Critical angle and critical wavevector in X-ray reflectometry

Total external reflection from a flat film treated as a half-space ends at a grazing angle θ_c that changes with the wavelength. Expressed as a wavevector transfer, the same edge lies at q_c = 4√(π r_e ρ), which contains the effective electron density ρ and no wavelength. The problems below derive this and apply it to a model tungsten contact film.

Conventions

- θ is the grazing angle, measured from the surface. The beam arrives from vacuum with wavelength λ and wavenumber k = 2π/λ.
- q = 2k sin θ = 4π sin θ/λ is the wavevector transfer of specular reflection.
- Fields vary in time as exp(−iωt), with ω = 2πc/λ. The z axis points into the film, and z = 0 is its surface.
- r_e = e²/(4πε₀mc²) = 2.82 × 10⁻⁶ nm is the classical electron radius, with e the elementary charge and m the electron mass.
- Media are uniform, non-magnetic and free of absorption, and interfaces are sharp and flat.

Problem 1. From electrons to the refractive index

Electrons of group j have density ρ_j and are bound with resonance frequency ω_j; free electrons have ω_j = 0. Each electron feels the mean field E of the wave, damping is left out, and ω differs from every ω_j. Find n².

Solution. The displacement x of an electron with charge −e obeys

m x″ + m ω_j² x = −eE.

For a field at frequency ω, x″ = −ω²x, so

x = eE / [m(ω² − ω_j²)].

The polarisation is P = −e Σ_j ρ_j x_j, and n² = 1 + P/(ε₀E). Define the effective electron density

ρ = Σ_j ρ_j ω²/(ω² − ω_j²).

It is the density of free electrons that would give the same response. Then

n² = 1 − ρe²/(ε₀mω²).

Insert e²/(ε₀m) = 4πr_e c² and ω² = 4π²c²/λ²:

n² = 1 − r_e ρ λ²/π.

With the definition δ = r_e ρ λ²/(2π) this reads n² = 1 − 2δ. Expanding the root gives n = 1 − δ − δ²/2 − …, so δ equals 1 − n to first order.

From here on ρ > 0 and 2δ < 1, which places n between 0 and 1.

Problem 2. The critical wavevector

A plane wave meets a film that is treated as a half-space. For which q does a propagating wave exist inside?

Solution. The field must match along the whole surface, so the wavevector component parallel to it, k cos θ, is the same on both sides. Inside, the total wavenumber is nk. The normal component k_z′ therefore satisfies

k_z′² = n²k² − k² cos² θ = k² sin² θ − (1 − n²)k².

By Problem 1, (1 − n²)k² = (r_e ρ λ²/π)(4π²/λ²) = 4π r_e ρ. The explicit wavelength cancels because, at fixed ρ, the electron response grows as λ² while k² falls as 1/λ². Multiply by 4 and write q′ = 2k_z′:

q′² = q² − 16π r_e ρ.

The inner wave propagates when the right side is positive, that is for q > q_c with

q_c = 4√(π r_e ρ).

For q < q_c, q′ is imaginary and the field decays with depth. At fixed ρ, the same q_c holds for every wavelength that satisfies 2δ < 1.

Problem 3. The critical angle

Express the edge as an angle, and find the leading correction to θ_c = √(2δ).

Solution. From q_c = 4π sin θ_c/λ,

sin θ_c = λ√(r_e ρ/π) = √(2δ).

This agrees with Snell's law: at the edge the refracted wave runs along the surface, so cos θ_c = n and sin² θ_c = 1 − n² = 2δ.

The series arcsin s = s + s³/6 + … with s = √(2δ) gives

θ_c = √(2δ) (1 + δ/3 + …).

So θ_c = √(2δ) is the leading term for small δ, with the angle in radians. The sine of the critical angle is proportional to λ at fixed ρ, and division by λ in forming q removes this dependence.

A trap lies in the truncated index n = 1 − δ. Put into Snell's law, it gives sin² θ_c = 2δ − δ² and hence an edge at q_c√(1 − δ/2). The extra factor depends on λ, but it comes from the truncation: the relation n² = 1 − 2δ does not produce it.

Problem 4. What the edge looks like

Show that the half-space reflects all the power for q ≤ q_c and less than all of it for q > q_c. Find the shape of the drop for s polarisation (electric field parallel to the surface).

Solution. For s polarisation the electric field and its z derivative are continuous at z = 0. With incident amplitude 1, reflected amplitude r and transmitted amplitude t,

1 + r = t and q(1 − r) = q′t,

so

r = (q − q′)/(q + q′).

For q < q_c, q′ = i√(q_c² − q²). Numerator and denominator are then complex conjugates, and the reflectivity is R = |r|² = 1. At q = q_c, q′ = 0 and again R = 1. For q > q_c both q and q′ are positive, so |r| < 1.

For p polarisation the magnetic field H and (1/n²) dH/dz are continuous. This replaces q′ by q′/n² in r. Since n² is real and positive, the same three statements follow, and the edge is at the same q_c.

Above the edge, the s reflectivity is a function of q/q_c alone:

- q = 5q_c/4 gives q′ = 3q_c/4, r = 1/4 and R = 1/16.
- q = 5q_c/3 gives q′ = 4q_c/3, r = 1/9 and R = 1/81.

Just above the edge put q = q_c(1 + ε). Then q′/q → √(2ε), and

R = 1 − 4√(2ε) + … .

The slope dR/dq tends to −∞ as q approaches q_c from above. In this ideal model the critical wavevector is thus a sharp corner of the curve.

Problem 5. A film of finite thickness

The film has thickness d and lies on a substrate of smaller effective density ρ_s, with its own critical wavevector q_s = 4√(π r_e ρ_s). How much power leaks into the substrate for q_s < q < q_c? Use s polarisation.

Solution. Define the normal wavenumbers in vacuum and substrate and the decay constant in the film:

a = q/2, b = √(q² − q_s²)/2, κ = √(q_c² − q²)/2.

Let ψ be the electric field. At the substrate, ψ(d) = t and ψ′(d) = ibt. Solving ψ″ = κ²ψ back to the surface gives

ψ(0) = t[cosh κd − i(b/κ) sinh κd],
ψ′(0) = t[ib cosh κd − κ sinh κd].

In vacuum ψ(0) = 1 + r and ψ′(0) = ia(1 − r), so iaψ(0) + ψ′(0) = 2ia. Hence

2ia = t[i(a + b) cosh κd + (ab/κ − κ) sinh κd].

The transmitted power fraction is T = (b/a)|t|². With cosh² = 1 + sinh²,

T = 4ab / [(a + b)² + (a² + κ²)(b² + κ²) sinh²(κd)/κ²].

Without absorption R = 1 − T. Reflection from the film is therefore incomplete in this interval, and T tends to zero as κd grows.

At the film's critical wavevector κ → 0 and sinh(κd)/κ → d, so

T(q_c) = 4ab / [(a + b)² + a²b²d²].

This is positive for every finite d: the corner of Problem 4 belongs to the half-space. The value of q_c itself, where the wave inside the film changes from decaying to propagating, does not depend on d.

Problem 6. Where a wavelength dependence can return

The formula for q_c contains no λ, but the effective density may. Take free electrons of density ρ_f and one bound group of density ρ_b with resonance wavelength λ_b = 2πc/ω_b. How does q_c change with λ?

Solution. Write u = (λ/λ_b)², with u ≠ 1. Problem 1 gives

ρ(λ) = ρ_f + ρ_b/(1 − u).

Since q_c is proportional to √ρ,

d ln q_c/d ln λ = (1/2) d ln ρ/d ln λ = ρ_b u / [ρ(1 − u)²].

For ρ > 0 this is positive, so q_c grows with λ on either side of the resonance. It tends to zero for λ ≪ λ_b, where ρ tends to the total density ρ_f + ρ_b. The critical wavevector is thus independent of wavelength when ρ is, and data from two wavelengths share one q_c if their effective densities are equal.

Problem 7. A model tungsten contact film at Cu Kα

The model film has tungsten's 74 electrons per atom. Its atomic number density is assumed to be 63 nm⁻³. The wavelength of the Cu Kα beam is assumed to be 0.154 nm, and at this wavelength each atom is assumed to respond like 6 electrons fewer than it has.

(a) Find ρ, q_c and θ_c.
(b) Repeat for a second beam of assumed wavelength 0.1 nm, with ρ assumed unchanged.
(c) The film has an assumed thickness of 30 nm and lies on a substrate of assumed effective density 700 nm⁻³. Find the leak at q = 9q_c/10 and at q_c for the Cu Kα beam.
(d) A made-up reading for another film, taken with the Cu Kα beam, places the critical angle at 0.535°. What effective density does it imply, and could an angle offset of 0.005° explain the difference from the model film?

Solution.

(a) The effective density is the atomic density times the effective number of electrons per atom:

ρ = 63 nm⁻³ × (74 − 6) = 4284 nm⁻³.

Problem 2 gives q_c = 4√(π r_e ρ) = 0.779 nm⁻¹. Problem 1 gives δ = 4.56 × 10⁻⁵, and from Problem 3

θ_c = arcsin √(2δ) = 0.5470°.

The leading relative correction to θ_c = √(2δ) is δ/3 = 1.5 × 10⁻⁵.

(b) With ρ unchanged, q_c stays at 0.779 nm⁻¹. The angle becomes

θ_c = arcsin(q_c λ/4π) = 0.3552°.

Plotted against θ, the two ideal curves have different edges; plotted against q, their edges coincide.

(c) The substrate has q_s = 0.315 nm⁻¹, so both values of q lie above q_s and Problem 5 applies. For s polarisation,

T(9q_c/10) = 9.9 × 10⁻⁵,
T(q_c) = 0.031.

At the lower q less than one thousandth of the power reaches the substrate. At q_c the leak is larger, and the corner of the half-space curve is rounded.

The half-space curve breaks sharply at q_c, while the film curve bends over smoothly and oscillates beyond the edge. Plotted is the s-polarised reflectivity against q for a half-space and for a film of 30 nm, both with ρ = 4284 nm⁻³, the film lying on the substrate with ρ_s = 700 nm⁻³. The film curve is R = 1 − T from Problem 5, continued above q_c with imaginary κ.

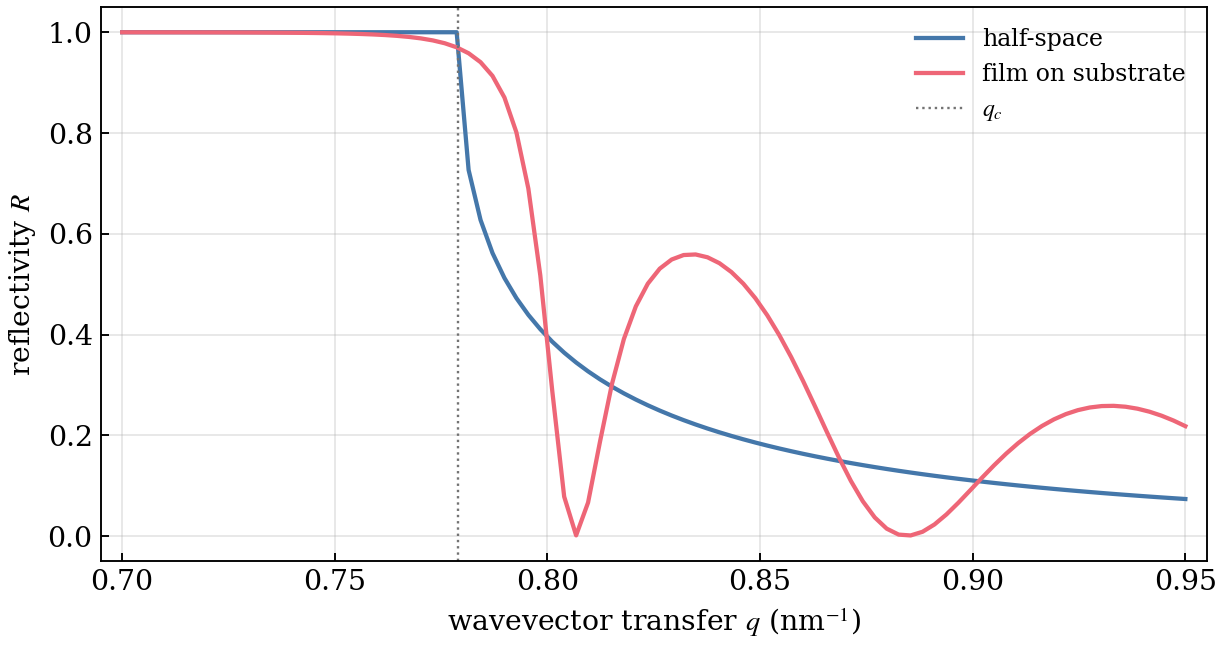

(d) Solving sin θ_c = λ√(r_e ρ/π) for the density gives

ρ = π sin² θ_c/(r_e λ²) = 4100 nm⁻³.

This is 4.3 % below the model film. If the effective number of electrons per atom is the same in both films, the atomic density is lower by the same fraction, at 60.3 nm⁻³.

For a small angle offset Δθ, differentiation of ln ρ gives

Δρ/ρ = 2Δθ/tan θ_c,

with Δθ in radians. An offset of 0.005° changes the inferred density by 1.9 %, which is less than the difference found. Even after the offset is added to the reading, the angle remains below the model film's θ_c. The offset alone therefore does not explain the difference.